# Dark current from a continuous spectrum of interface traps: limits and scaling

A trap at a depleted silicon–oxide interface generates an electron–hole pair in two steps. It takes an electron from the valence band, which is hole emission, and passes it to the conduction band, which is electron emission. The dark current is the sum of this cycle over all trap energies. At each **Predict**, settle on an answer before reading on.

## 1. The model

Let $q$ be the elementary charge, $k$ Boltzmann's constant, $T$ the temperature and $E_g$ the band gap. The premises are these.

- The traps are independent and have two charge states of equal statistical weight. Their density per unit area and unit energy is $D_{it}$.
- Free carriers obey Boltzmann statistics. Both bands have the effective density of states $N_c$, so the intrinsic level $E_i$ lies at midgap and the intrinsic density is $n_i=N_c e^{-E_g/2kT}$.
- The capture coefficients are $c_n=\sigma_n v_{th}$ and $c_p=\sigma_p v_{th}$, with one thermal velocity $v_{th}$ and with cross-sections independent of trap energy.
- Emission is thermal, at rates independent of the electric field.
- Each pair delivers one electron to the channel. The current density is $J=qU$, where $U$ counts pairs per unit area and time.

Measure the trap energy $E$ by $x=(E-E_i)/kT$. The gap is then $-b<x<b$, with $b=E_g/2kT$. Detailed balance gives the electron and hole emission rates

$$e_n=c_n n_i e^{x},\qquad e_p=c_p n_i e^{-x}.$$

With $n$ and $p$ the volume densities of carriers at the interface, the probability $f$ that a trap holds an electron obeys

$$\frac{df}{dt}=(c_n n+e_p)(1-f)-(e_n+c_p p)f. \tag{1}$$

Set $df/dt=0$ and insert the solution into the net electron emission rate $e_nf-c_nn(1-f)$. The result is the Shockley–Read–Hall rate per trap,

$$g=\frac{e_ne_p-c_nc_p\,np}{e_n+e_p+c_nn+c_pp}. \tag{2}$$

The **reference case** is a steady state with uniform $D_{it}$, equal cross-sections $\sigma_n=\sigma_p=\sigma$, and full depletion. Full depletion means $n=p=0$: both carriers are drained as soon as they are emitted.

## 2. What dimensions decide

> **Predict.** The reference case involves $U$, $\sigma$, $v_{th}$, $n_i$, $D_{it}$, $kT$ and $E_g$. Do dimensions alone fix the form of $U$?

They do not. Seven quantities built from length, time and energy form four dimensionless groups, so Buckingham's theorem leaves a function of three arguments:

$$\frac{U}{\sigma v_{th}n_i\,D_{it}kT}=\Phi\!\left(\sigma D_{it}kT,\ \sigma n_i^{2/3},\ b\right).$$

The premises remove two of them. Independent traps make $U$ proportional to $D_{it}$, which eliminates the first argument. At $n=p=0$, equation (2) contains $\sigma$, $v_{th}$ and $n_i$ through the single rate

$$e_0=\sigma v_{th}n_i,$$

so changing $\sigma$ at fixed $\sigma v_{th}$ leaves $U$ unchanged. This eliminates the second argument, and

$$U=e_0\,D_{it}kT\;\Phi(b).$$

The generation rate is a rate per trap, times the number of traps per unit area in an energy interval $kT$, times a pure number.

## 3. The pure number

> **Predict.** At fixed $e_0$, a wider gap holds more traps. Does $\Phi$ grow without bound as $b$ increases?

At full depletion equation (2) reads $1/g=1/e_n+1/e_p$: the waiting times of the two steps add. Moving a trap away from midgap speeds one step and slows the other, and the slower step sets the pace. Thus

$$g(x)=\frac{e_0}{2\cosh x},$$

which peaks at $e_0/2$ and falls as $e_0e^{-\lvert x\rvert}$ on both sides. Since $\arctan(\sinh x)$ has the derivative $1/\cosh x$, and $dE=kT\,dx$,

$$\Phi(b)=\int_{-b}^{b}\frac{dx}{2\cosh x}=\arctan(\sinh b). \tag{3}$$

This saturates at $\pi/2$. For $b\gg1$ the current density is

$$\boxed{J_0=\frac{\pi}{2}\,q\,\sigma v_{th}\,kT\,D_{it}\,n_i} \tag{4}$$

The whole spectrum generates as much as a band of width $\pi kT$ would if each of its traps worked at the peak rate $e_0/2$.

Take the interface of a surface-channel charge-coupled device with $D_{it}$ = 10¹⁰ cm⁻² eV⁻¹, at $T$ = 300 K, with a pixel area $A$ = 100 µm². For the semiconductor and its traps, use the assumed values $E_g$ = 1.1 eV, $N_c$ = 2 × 10¹⁹ cm⁻³, $v_{th}$ = 10⁷ cm/s and $\sigma$ = 10⁻¹⁵ cm². All numerical results below belong to this model.

| Quantity | Value |
|---|---|
| Thermal energy $kT$ | 25.9 meV |
| Reduced half-gap $b$ | 21.3 |
| Intrinsic density $n_i$ | 1.15 × 10¹⁰ cm⁻³ |
| Midgap emission rate $e_0$ | 115 s⁻¹ |
| Effective trap density $\pi kTD_{it}$ | 8.12 × 10⁸ cm⁻² |
| Generation velocity $J_0/(qn_i)$ | 4.06 cm/s |
| Current density $J_0$ | 7.49 nA/cm² |
| Electrons from a drained pixel, $J_0A/q$ | 4.68 × 10⁴ s⁻¹ |

Sections 4 to 8 each change one condition of the reference case and express the outcome through a factor $F$ that multiplies $J_0$.

## 4. Width of the trap band

Let the traps fill the interval $\lvert E-E_i\rvert<\Delta$ uniformly, and put $w=\Delta/kT\le b$.

> **Predict.** For a narrow band with a fixed total number of traps, does the factor $kT$ of equation (4) survive? What is the sign of the first correction in $w$?

Equation (3), with $w$ in place of $b$, gives

$$F_w=\frac{2}{\pi}\arctan(\sinh w)=1-\frac{4}{\pi}\arctan\!\left(e^{-w}\right).$$

For $w\ll1$, integrate $1/\cosh x=1-x^2/2+\dots$ term by term. With $N_t=2\Delta D_{it}$ traps per unit area,

$$F_w=\frac{2w}{\pi}\left(1-\frac{w^2}{6}+\dots\right),\qquad U=\frac{N_te_0}{2}\left(1-\frac{w^2}{6}+\dots\right).$$

The factor $kT$ has cancelled, and the band acts as a single midgap level. The correction is negative because spreading the traps moves them off the maximum of $g$.

For $w\gg1$, expand the second form of $F_w$:

$$F_w=1-\frac{4}{\pi}e^{-w}+O\!\left(e^{-3w}\right).$$

The leading terms $2w/\pi$ and $1$ cross at $w=\pi/2$, which is $\Delta$ = 40.6 meV. Inversion gives $w=\operatorname{arsinh}[\tan(\pi F_w/2)]$. Half of $J_0$ therefore comes from traps within 22.8 meV of midgap, and nine tenths from traps within 65.7 meV.

Setting $w=b$ shows that the band edges lower the current below $J_0$ by the fraction $(4/\pi)e^{-b}$ = 7.33 × 10⁻¹⁰. Because $1/(2\cosh x)<e^{-\lvert x\rvert}$, the same number bounds the absolute error in $F$ from extending the limits to infinity for any positive integrand that does not exceed the reference one. Sections 7 and 8 use this bound.

## 5. Unequal cross-sections

> **Predict.** Multiply $\sigma_n$ by 100 and leave $\sigma_p$ unchanged. Does the current follow $\sigma_n$, stay with $\sigma_p$, or do something in between?

Define $\sigma=\sqrt{\sigma_n\sigma_p}$ and $\delta=\tfrac12\ln(\sigma_n/\sigma_p)$, and evaluate $e_0$ and $J_0$ with this $\sigma$. Then $e_n=e_0e^{x+\delta}$ and $e_p=e_0e^{-x-\delta}$, so

$$g=\frac{e_0}{2\cosh(x+\delta)}.$$

The peak keeps its shape and moves to $x=-\delta$, where the two emission rates are equal. Integration over the gap gives two arctangents, which the addition formula combines:

$$F_\delta=\frac{\arctan\sinh(b+\delta)+\arctan\sinh(b-\delta)}{\pi}=\frac{2}{\pi}\arctan r,\qquad r=\frac{\sinh b}{\cosh\delta}.$$

While the peak lies well inside the gap, $r\gg1$ and

$$F_\delta=1-\frac{2}{\pi r}+O\!\left(r^{-3}\right).$$

Equation (4) then holds with the geometric mean of the cross-sections. In the example the current rises by a factor of 10.0, and the peak moves to 59.5 meV below midgap.

When the peak lies well outside the gap, $r\ll1$ and

$$F_\delta=\frac{2r}{\pi}\left(1-\frac{r^2}{3}+\dots\right).$$

For $b\gg1$ this regime has $r\approx e^{b-\lvert\delta\rvert}$. With $n_ie^b=N_c$, the rate becomes

$$U\approx\min(c_n,c_p)\,N_c\,D_{it}kT.$$

The smaller coefficient now controls the cycle at every energy in the gap. The crossover $r=1$ lies at $\lvert\delta\rvert\approx b$, where the peak reaches a band edge. It requires a ratio of larger to smaller cross-section of $e^{2b}$ = 3.01 × 10¹⁸.

## 6. A sloping spectrum

Return to equal cross-sections and let $D_{it}(x)=D_0e^{\lambda x}$. Here $\lambda=kT/E_0$, and $E_0$ is the energy over which the density grows by a factor $e$. Evaluate $J_0$ with the midgap value $D_0$. Since $g$ is even in $x$, it suffices to treat $\lambda\ge0$.

> **Predict.** Is the first correction linear or quadratic in $\lambda$? At what slope does the neighbourhood of midgap stop dominating?

With infinite limits, the substitution $y=e^x$ produces Euler's beta integral:

$$F_\lambda=\frac{2}{\pi}\int_0^\infty\frac{y^\lambda\,dy}{1+y^2}=\frac{1}{\cos(\pi\lambda/2)},\qquad \lambda<1. \tag{5}$$

For small slopes,

$$F_\lambda=1+\frac{\pi^2\lambda^2}{8}+O\!\left(\lambda^4\right).$$

There is no linear term, because the gain on one side of midgap cancels the loss on the other. For an assumed $E_0$ = 0.1 eV, the slope is $\lambda$ = 0.259 and equation (5) gives $F_\lambda$ = 1.09.

Near the other end of the range, put $\varepsilon=1-\lambda\ll1$. The cosine becomes $\sin(\pi\varepsilon/2)$, and

$$F_\lambda=\frac{2}{\pi\varepsilon}\left(1+\frac{\pi^2\varepsilon^2}{24}+\dots\right).$$

The divergence comes from the upper tail, where the integrand $e^{\lambda x}/(2\cosh x)$ approaches $e^{-\varepsilon x}$. Cutting this tail at $x=b$ removes about $e^{-\varepsilon b}/\varepsilon$ from an integral of about $1/\varepsilon$. Equation (5) therefore requires $\varepsilon b\gg1$.

At $\lambda=1$ the integrand and its mirror image add up to one. The integral over the gap is then $b$, and $F_\lambda=2b/\pi$ = 13.5. For $(\lambda-1)b\gg1$ the integrand grows toward the upper band edge, and

$$F_\lambda\approx\frac{2}{\pi}\,\frac{e^{(\lambda-1)b}}{\lambda-1}.$$

Control passes from midgap to the band edge at $E_0=kT$, over a range of $\lambda$ of order $1/b$.

## 7. Incomplete depletion

Restore the uniform spectrum and hold $n$ and $p$ at fixed nonzero values.

> **Predict.** With one carrier type absent, is the carrier density that halves the current of order $n_i$ or of order $N_c$? Well beyond it, does the current fall in inverse proportion to the density?

With $s=(n+p)/2n_i$, equation (2) becomes

$$g=\frac{e_0\,(1-np/n_i^2)}{2(\cosh x+s)}.$$

Hence $J=J_0\,(1-np/n_i^2)\,F_s$. Substituting $y=e^x$ and completing the square gives

$$F_s=\frac{2}{\pi}\int_0^\infty\frac{dy}{y^2+2sy+1}=\frac{2}{\pi}\times\begin{cases}\dfrac{\arccos s}{\sqrt{1-s^2}}, & s<1,\\[2ex] \dfrac{\operatorname{arcosh}s}{\sqrt{s^2-1}}, & s>1.\end{cases}$$

The integrand decreases with $s$, and the factor $1-np/n_i^2$ cannot exceed one. So $J_0$ is an upper bound on the steady generation current of this spectrum. The current vanishes at equilibrium, $np=n_i^2$.

For $s\ll1$, use $\arccos s=\pi/2-s+O(s^3)$:

$$F_s=1-\frac{2s}{\pi}+\frac{s^2}{2}+\dots$$

Since $np/n_i^2\le s^2$, the linear term is also the leading correction to $J$.

For $s\gg1$, use $\operatorname{arcosh}s=\ln 2s-1/(4s^2)+\dots$:

$$F_s=\frac{2}{\pi s}\left[\ln 2s+\frac{2\ln 2s-1}{4s^2}+\dots\right].$$

The factor $F_s$ falls more slowly than $1/s$. Every trap with $\cosh x\ll s$ now has the same rate, proportional to $1/s$ at fixed $np$, and this plateau widens as $2kT\ln 2s$. By the bound of Section 4, the leading term applies to the finite gap while $s\ll e^b$, that is, while $n+p\ll N_c$.

The plot below compares $F_s$, integrated over the gap at $b$ = 21.3, with the factor $1/(1+s)$ of a single midgap level; for $np=0$, each is the current relative to its own value at full depletion. The single level drops to one half at $s=1$ and then falls as $1/s$. The continuum reaches one half at a higher density, and its widening plateau keeps it above the single level by a factor that approaches $(2/\pi)\ln 2s$.

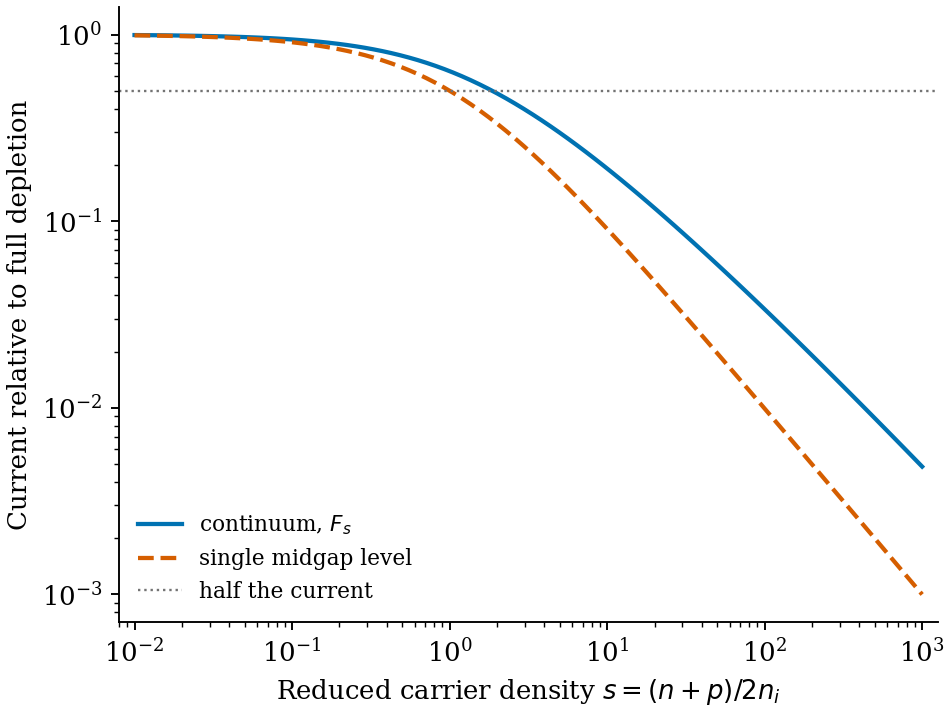

Let one carrier type be absent, so that $np=0$. Solving $F_s=1/2$ gives $s$ = 1.86. The density that halves the current is thus 3.72 times $n_i$, or 4.29 × 10¹⁰ cm⁻³. A hole layer with an assumed $p$ = 10¹⁷ cm⁻³ reduces the current to the fraction 2.34 × 10⁻⁶ of $J_0$.

> **Predict.** A surface channel stores its electrons at the interface itself. How many stored electrons per pixel correspond to the halving density?

Let an assumed uniform field $\mathcal E$ = 10⁴ V/cm hold the electrons against the oxide. Their Boltzmann density decays with depth $z$ as $e^{-q\mathcal Ez/kT}$, so the number per unit area is $n\,kT/q\mathcal E$. The length $kT/q\mathcal E$ is 25.9 nm, and the halving density corresponds to a mean of 0.111 electrons per pixel, which is less than one. In this model $J_0$ describes a channel kept drained, and a well that retains its electrons at the interface has a lower steady generation rate.

## 8. Time since depletion

Suppose holes have emptied every trap of electrons, so that $f=0$, and the interface becomes fully depleted at $t=0$. In this section $J$ counts the emitted electrons.

> **Predict.** Does the electron current start above $J_0$, at $J_0$, or at zero?

It starts at zero, because a trap must emit a hole before it has an electron to emit. Equation (1) with $n=p=0$ gives

$$f=\frac{e_p}{e_n+e_p}\left[1-e^{-(e_n+e_p)t}\right].$$

With $\tau=2e_0t$, the electron emission rate is $e_nf=g(x)\,(1-e^{-\tau\cosh x})$, and

$$F_\tau=\frac{2}{\pi}\int_0^\infty\frac{1-e^{-\tau\cosh x}}{\cosh x}\,dx=\frac{2}{\pi}\int_0^\tau K_0(u)\,du.$$

The second form follows by differentiating with respect to $\tau$ and using the integral representation $K_0(\tau)=\int_0^\infty e^{-\tau\cosh x}dx$ of the modified Bessel function.

For small arguments $K_0(u)=\ln(2/u)-\gamma+O(u^2\ln u)$, where $\gamma$ is Euler's constant. Integration gives

$$F_\tau=\frac{2\tau}{\pi}\left[\ln\frac{2}{\tau}+1-\gamma\right]+O\!\left(\tau^3\ln\tau\right).$$

By the bound of Section 4, the leading term applies to the finite gap for $e^{-b}\ll\tau\ll1$. Both $J_0$ and $\tau$ contain $e_0$. Apart from the logarithm, the early current therefore scales as $\sigma^2n_i^2$, whereas the steady current scales as $\sigma n_i$.

For $\tau\gg1$, the deficit $1-F_\tau$ comes from small $x$. Put $\cosh x\approx1+x^2/2$ in the exponent and $\cosh x\approx1$ in the denominator. The Gaussian integral gives

$$F_\tau\approx1-\sqrt{\frac{2}{\pi\tau}}\;e^{-\tau}.$$

The midgap traps, which generate most, are the last to settle, since the relaxation rate $e_n+e_p$ is smallest there.

The crossover $\tau=1$ lies at $t=1/(2e_0)$ = 4.34 ms, where $F_\tau$ = 0.791. At $t$ = 0.1 ms the factor is 0.0717. Since $F_\tau$ increases with time, emptying the traps at intervals of 0.1 ms keeps the electron current during the depleted periods at or below this fraction of $J_0$.

## 9. Temperature

Take $E_g$, $\sigma$ and $D_{it}$ independent of temperature, with $v_{th}\propto T^{1/2}$ and $N_c\propto T^{3/2}$. Define the activation energy by $E_a=kT^2\,d\ln J/dT$.

> **Predict.** Is $E_a$ equal to $E_g/2$? Is it the same for a single level as for a continuum?

The rate $e_0$ scales as $T^2e^{-b}$, and the energy window supplies another power of $T$. For the band of Section 4, $J\propto T^3e^{-b}F_w$. Both $b$ and $w$ vary as $1/T$, so

$$E_a=\frac{E_g}{2}+kT\left[3-\frac{w}{\cosh w\,\arctan(\sinh w)}\right].$$

The expansions of Section 4 give the two regimes:

$$E_a\approx\frac{E_g}{2}+kT\left(2+\frac{w^2}{3}\right)\quad(w\ll1),$$

$$E_a\approx\frac{E_g}{2}+kT\left(3-\frac{4w}{\pi}e^{-w}\right)\quad(w\gg1).$$

The continuum exceeds the single level by $kT$, because warming widens the window of active traps. A given band acts as a continuum when cold and as a single level when hot, with the crossover $w=\pi/2$ at $kT=2\Delta/\pi$.

For equation (4), $E_a=(E_g/2)(1+3/b)$ = 0.628 eV, and the relative correction $3/b$ is 14.1 percent. Solving $J_0\propto T^3e^{-E_g/2kT}$ for a doubling gives a temperature rise of 8.80 K from 300 K. Cooling to 250 K lowers $J_0$ to 61.6 pA/cm².

## 10. Pixel area

In the reference case, let the traps be placed at random in position and energy, as a Poisson process. The time-averaged generation rate of a pixel is the sum of $g$ over the traps it contains, and it differs from pixel to pixel.

> **Predict.** Does the relative spread among pixels depend on the cross-section? At what area does it equal one?

Put $N_T=AD_{it}kT$. By Campbell's theorem, the $m$th cumulant of the pixel rate is $\kappa_m=N_T\int g^m\,dx$. Over the whole real line, the first three powers of $1/\cosh x$ integrate to $\pi$, $2$ and $\pi/2$. For $b\gg1$, therefore,

$$\kappa_1=\frac{\pi}{2}N_Te_0,\qquad\kappa_2=\frac12N_Te_0^2,\qquad\kappa_3=\frac{\pi}{16}N_Te_0^3.$$

The rate $e_0$, and with it $\sigma$, cancels from the relative spread:

$$\frac{\sqrt{\kappa_2}}{\kappa_1}=\sqrt{\frac{A_c}{A}},\qquad A_c=\frac{2}{\pi^2D_{it}kT}.$$

The crossover area is $A_c$ = 0.0784 µm², a square of side 280 nm.

For $A\gg A_c$, the normalized cumulants $\kappa_m/\kappa_2^{m/2}$ fall as $N_T^{1-m/2}$, so the distribution approaches a Gaussian. Its leading correction is the skewness

$$\frac{\kappa_3}{\kappa_2^{3/2}}=\frac{\pi}{4\sqrt{2N_T}}.$$

The pixel of Section 3 has $N_T$ = 259, a relative spread of 2.80 percent and a skewness of 0.0345.

For $A\ll A_c$, the probability that the window $\lvert x\rvert<w$ holds no trap is $e^{-2wN_T}=1-2wN_T+\dots$ The mean is then carried by the minority of pixels that contain a trap near midgap. One midgap trap generates $1/(\pi N_T)$ times the mean rate of a pixel. With a depleted area of 0.01 µm², the window that supplies nine tenths of $J_0$ is empty in 87.7 percent of the pixels, and a pixel with one midgap trap generates 12.3 times the mean. A uniform trap spectrum thus produces isolated bright pixels when the area is small.

## 11. The crossovers together

| Parameter | Small regime | Large regime | Crossover in the model |
|---|---|---|---|
| Band half-width $w$ | $F\approx\frac{2w}{\pi}(1-\frac{w^2}{6})$ | $F\approx1-\frac{4}{\pi}e^{-w}$ | $\Delta$ = 40.6 meV |
| Asymmetry $\lvert\delta\rvert$ | $F\approx1-\frac{2}{\pi r}$ | $F\approx\frac{2r}{\pi}(1-\frac{r^2}{3})$ | cross-section ratio 3.01 × 10¹⁸ |
| Slope $\lambda$ | $F\approx1+\frac{\pi^2\lambda^2}{8}$ | $F\approx\frac{2e^{(\lambda-1)b}}{\pi(\lambda-1)}$ | $E_0$ = 25.9 meV |
| Carriers $s$, with $np=0$ | $F\approx1-\frac{2s}{\pi}$ | $F\approx\frac{2\ln 2s}{\pi s}$ | $n+p$ = 4.29 × 10¹⁰ cm⁻³ |
| Time $\tau$ | $F\approx\frac{2\tau}{\pi}(\ln\frac{2}{\tau}+1-\gamma)$ | $F\approx1-\sqrt{\frac{2}{\pi\tau}}\,e^{-\tau}$ | $t$ = 4.34 ms |
| Area $A$ | isolated bright pixels | Gaussian, relative spread $\sqrt{A_c/A}$ | $A$ = 0.0784 µm² |

Under the premises of Section 1, and with the conditions varied one at a time, equation (4) gives the mean current for $w\gg1$, $b-\lvert\delta\rvert\gg1$, $\lambda\ll1$, $s\ll1$ and $\tau\gg1$. It describes an individual pixel when, in addition, $A\gg A_c$.